**The statement and its conventions.** Let $u(x,t)$ be a real, smooth solution of the Korteweg–de Vries (KdV) equation

$$u_t-6uu_x+u_{xxx}=0$$

that decays, with its derivatives, faster than any power of $|x|$. At each $t$ it serves as the potential in $H=-\partial_x^2+u$. A bound state has energy $-\kappa_j^2$, with $\kappa_j>0$, and a real normalised eigenfunction with tail $\psi_j\simeq c_je^{-\kappa_jx}$ as $x\to+\infty$. A scattering state of energy $k^2$ is incident from the right: it tends to $e^{-ikx}+Re^{ikx}$ at $+\infty$ and to $Te^{-ikx}$ at $-\infty$. Then

$$\frac{d\kappa_j}{dt}=0,\qquad R(k,t)=R(k,0)e^{8ik^3t},\qquad c_j(t)=c_j(0)e^{4\kappa_j^3t}.\tag{1}$$

For $R=0$ and two bound states with $\kappa_1>\kappa_2$, two solitons leave their collision displaced along $x$ by

$$\Delta_1=+\frac{L}{\kappa_1},\qquad \Delta_2=-\frac{L}{\kappa_2},\qquad L=\ln\frac{\kappa_1+\kappa_2}{\kappa_1-\kappa_2}.\tag{2}$$

**On the equation: how a transmission line supplies it.** Take a lossless ladder with series inductance $\ell$ per section and a varactor from each node $n$ to ground. Assume the law $dQ/dV=C_0/(1+V/V_0)$, with $V$ measured from the bias point. In laboratory time $\theta$, Kirchhoff's laws give $\ell\,d^2Q_n/d\theta^2=V_{n+1}-2V_n+V_{n-1}$. With $w=V/V_0$, $s=\theta/\theta_0$ and $\theta_0=\sqrt{\ell C_0}$,

$$\partial_s^2\ln(1+w_n)=w_{n+1}-2w_n+w_{n-1}.\tag{3}$$

For a long, weak pulse travelling towards larger $n$, put

$$x=\varepsilon(n-s),\qquad t=\frac{\varepsilon^3s}{24},\qquad w=-\frac{\varepsilon^2}{2}u,\qquad \varepsilon\ll1.$$

The terms of order $\varepsilon^4$ cancel, and the left side of (3) minus the right becomes $(\varepsilon^6/24)\,\partial_x(u_t-6uu_x+u_{xxx})+O(\varepsilon^8)$. One integration gives KdV at leading order. A positive voltage pulse is therefore a potential well.

**On "constant": why the levels stay put.** The operator $B=-4\partial_x^3+6u\partial_x+3u_x$ is antisymmetric, and $[B,H]=6uu_x-u_{xxx}$. KdV thus reads $H_t=[B,H]$. Differentiating $H\psi=\lambda\psi$ gives

$$(H-\lambda)(\psi_t-B\psi)=\lambda_t\psi.$$

Projection onto a bound state yields $\lambda_t=0$. Bound levels in one dimension are nondegenerate, so $\psi_t-B\psi$ is a multiple of $\psi$. The multiple is zero, because normalisation makes $\psi_t$ orthogonal to $\psi$ and antisymmetry does the same for $B\psi$. In the tail $B$ reduces to $-4\partial_x^3$, whence $dc_j/dt=4\kappa_j^3c_j$.

**On the factor 8: why it is not 4.** For a scattering state at fixed $k$, $\psi_t-B\psi$ solves the same Schrödinger equation and is proportional to $e^{-ikx}$ at $-\infty$. It is again a multiple of $\psi$. Holding the incident amplitude at 1 fixes that multiple:

$$\psi_t=B\psi+4ik^3\psi.$$

Far away, $Be^{\pm ikx}=\pm4ik^3e^{\pm ikx}$. The two terms cancel for $T$, which is constant, and add for $R$, giving $R_t=8ik^3R$.

As a check, to first order in $u$ the Born formula gives $R=(2ik)^{-1}\int ue^{-2ikx}dx$. Under the linearised equation $u_t=-u_{xxx}$, this Fourier component acquires the factor $e^{i(2k)^3t}$, in agreement with (1).

**On the inversion: two levels need a 2 × 2 matrix.** The Gelfand–Levitan–Marchenko theorem recovers $u=-2\,dK(x,x)/dx$ from

$$K(x,y)+F(x+y)+\int_x^\infty K(x,z)F(z+y)\,dz=0,\qquad y\ge x,$$

$$F(z)=\sum_jc_j^2e^{-\kappa_jz}+\frac1{2\pi}\int_{-\infty}^{\infty}R(k)e^{ikz}dk.$$

For $R=0$, write $v_j(x)=c_je^{-\kappa_jx}$ and $K(x,y)=-\sum_j\psi_j(x)v_j(y)$. The integral equation becomes $(1+M)\psi=v$, with $M_{ij}=v_iv_j/(\kappa_i+\kappa_j)$. Since $M_x=-vv^{\mathsf T}$, we have $K(x,x)=\partial_x\ln\tau$, where $\tau=\det(1+M)$. For two levels,

$$u=-2\partial_x^2\ln\tau,\qquad \tau=1+E_1+E_2+e^{-2L}E_1E_2,\tag{4}$$

$$E_j=\frac{v_j^2}{2\kappa_j}=e^{-2\kappa_j(x-x_j-4\kappa_j^2t)},$$

where $c_j(0)$ fixes $x_j$. The logarithm $L$ enters through the off-diagonal elements, because $1-4\kappa_1\kappa_2/(\kappa_1+\kappa_2)^2=e^{-2L}$. A single level has $\tau=1+E_j$, which gives the soliton $-2\kappa_j^2\,\mathrm{sech}^2[\kappa_j(x-x_j-4\kappa_j^2t)]$, centred where $E_j=1$.

**On the signs of the shifts.** Follow the faster soliton by holding $\xi=x-4\kappa_1^2t$ fixed. As $t\to+\infty$, $E_2\to0$ and its centre lies at $\xi=x_1$. As $t\to-\infty$, $E_2\to\infty$ and $\tau\simeq E_2(1+e^{-2L}E_1)$. The prefactor drops out of $u$, since $\ln E_2$ is linear in $x$, and the centre lies at $x_1-L/\kappa_1$. Later minus earlier is $+L/\kappa_1$. Along the slower soliton, $E_1$ vanishes in the past and diverges in the future, so the order is reversed and the shift is $-L/\kappa_2$.

**The smallest collision, in closed form.** A collision needs two levels. Take $u(x,0)=-6\,\mathrm{sech}^2x$. Its scattering solution is proportional to

$$e^{-ikx}\left(3\tanh^2x+3ik\tanh x-1-k^2\right),$$

so that

$$R=0,\qquad T=\frac{(k+i)(k+2i)}{(k-i)(k-2i)}.$$

The poles $k=i\kappa_j$ give $\kappa_1=2$ and $\kappa_2=1$. The normalised states are $(\sqrt3/2)\,\mathrm{sech}^2x$ and $\sqrt{3/2}\,\mathrm{sech}\,x\tanh x$, with $c_1^2(0)=12$ and $c_2^2(0)=6$. Hence $E_1=3e^{-4x+64t}$, $E_2=3e^{-2x+8t}$ and $L=\ln3$. Equation (4) becomes $\tau=2e^{-3x+36t}D$, with

$$D=\cosh(3x-36t)+3\cosh(x-28t),$$

$$u=-\frac{12\,[\,3+4\cosh(2x-8t)+\cosh(4x-64t)\,]}{D^2}.$$

Direct substitution confirms that this $u$ solves KdV.

**The model against (1).** Solving the 2 × 2 system gives

$$\psi_1=\frac{2\sqrt3\,\cosh(x-4t)}{D},\qquad \psi_2=\frac{\sqrt6\,\sinh(2x-32t)}{D}.$$

These satisfy $H\psi_1=-4\psi_1$ and $H\psi_2=-\psi_2$ at every $t$. Their tails, $2\sqrt3\,e^{32t}e^{-2x}$ and $\sqrt6\,e^{4t}e^{-x}$, grow at the rates $4\kappa_j^3$. The scattering state is $e^{-ikx}[1-\sum_j\psi_jv_j/(\kappa_j+ik)]$. It has no reflected wave, so $R$ remains zero.

**The model against (2).** On $x=16t+\xi$ at late times, $D$ becomes proportional to $e^{3\xi}+3e^{-\xi}$, whose terms balance at $\xi=\tfrac14\ln3$. On $x=4t+\xi$ it becomes proportional to $e^{-3\xi}+3e^{-\xi}$, balanced at $\xi=-\tfrac12\ln3$. Because $u(-x,-t)=u(x,t)$, the early offsets are the negatives of these. The shifts are $+\tfrac12\ln3$ and $-\ln3$, as (2) requires.

Where would the two solitons be had they never met? The plot compares the exact $u$ at $t$ = 0.6 with the incoming solitons, $\kappa_1=2$ and $\kappa_2=1$, each continued alone at its speed $4\kappa_j^2$. Both wells have recovered their shapes, but the deep one lies 0.549 ahead of its undisturbed position and the shallow one 1.10 behind.

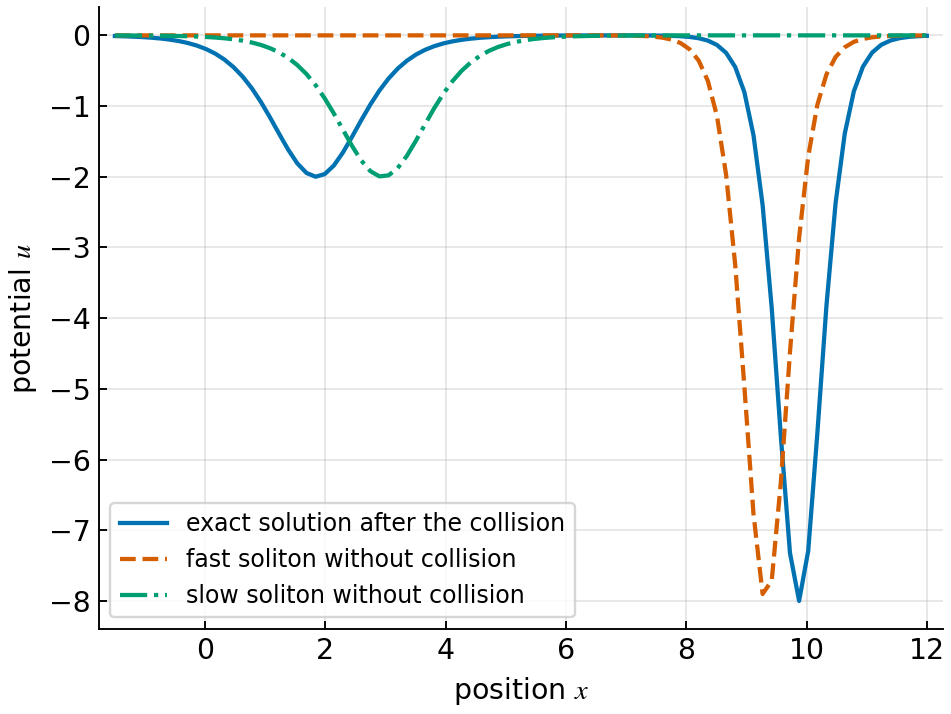

At finite times, let $\xi_j(t)$ be the numerically located position of the $j$th minimum of $u$, less $4\kappa_j^2t$:

| $t$ | $\xi_1(t)-\xi_1(-t)$ | $\xi_2(t)-\xi_2(-t)$ |
|---|---|---|
| 0.15 | 0.54647 | -1.09483 |
| 0.3 | 0.54923 | -1.09861 |
| 0.6 | 0.54931 | -1.09861 |
| limit, from (2) | 0.54931 | -1.09861 |

**On the unequal sizes of the shifts.** KdV conserves $\int u^2dx$ and gives $\frac{d}{dt}\int xu\,dx=-3\int u^2dx$. The first moment is thus the same linear function of $t$ before and after the collision; in the model it is $-144t$. A separated soliton contributes its area $-4\kappa_j$ times its position. Therefore $\kappa_1\Delta_1+\kappa_2\Delta_2=0$, and the shallower soliton is displaced farther.

**Back to volts and picoseconds.** Assume a model line with $\ell$ = 2.5 nH, $C_0$ = 1 pF and $V_0$ = 2 V, so that $\theta_0$ = 50 ps. Choose $\varepsilon$ = 0.2 and write $p_j=\varepsilon\kappa_j$. At KdV order, soliton $j$ has peak voltage $V_0p_j^2$ and covers $1+p_j^2/6$ sections in the time $\theta_0$. It is displaced by $\Delta_j/\varepsilon$ sections, so its arrival at a node far downstream changes by $-\theta_0\Delta_j/[\varepsilon(1+p_j^2/6)]$.

| Soliton | Peak (mV) | Shift (sections) | Change in arrival time (ps) |
|---|---|---|---|
| fast | 320 | 2.75 | −134 |
| slow | 80 | −5.49 | 273 |

The tall pulse arrives early and the small one late. At $t=0$ they form a single hump of height $3\varepsilon^2V_0$ = 240 mV, lower than the tall pulse alone.

**On the long-wave step: what it changes in the shifts.** The function $w_n=\partial_s^2\ln\tau_n$ solves (3) if it also equals $\tau_{n+1}\tau_{n-1}/\tau_n^2-1$, for then $\ln(1+w_n)$ is the second difference of $\ln\tau_n$. Substitution shows that the $\tau$ of (4) meets this condition with $E_j\propto\exp(-2p_jn+2s\sinh p_j)$ and with $L$ replaced by

$$L_{\rm lad}=\ln\frac{\sinh[(p_1+p_2)/2]}{\sinh[(p_1-p_2)/2]}=L+\frac{p_1p_2}{6}+O(\varepsilon^4).$$

The same early and late limits give shifts of $+L_{\rm lad}/p_1$ and $-L_{\rm lad}/p_2$ sections. For the model line these are 2.78 and −5.56, larger in magnitude than the KdV values by 1.2 percent. As $\varepsilon\to0$, $L_{\rm lad}\to L$ and the ladder reproduces (2).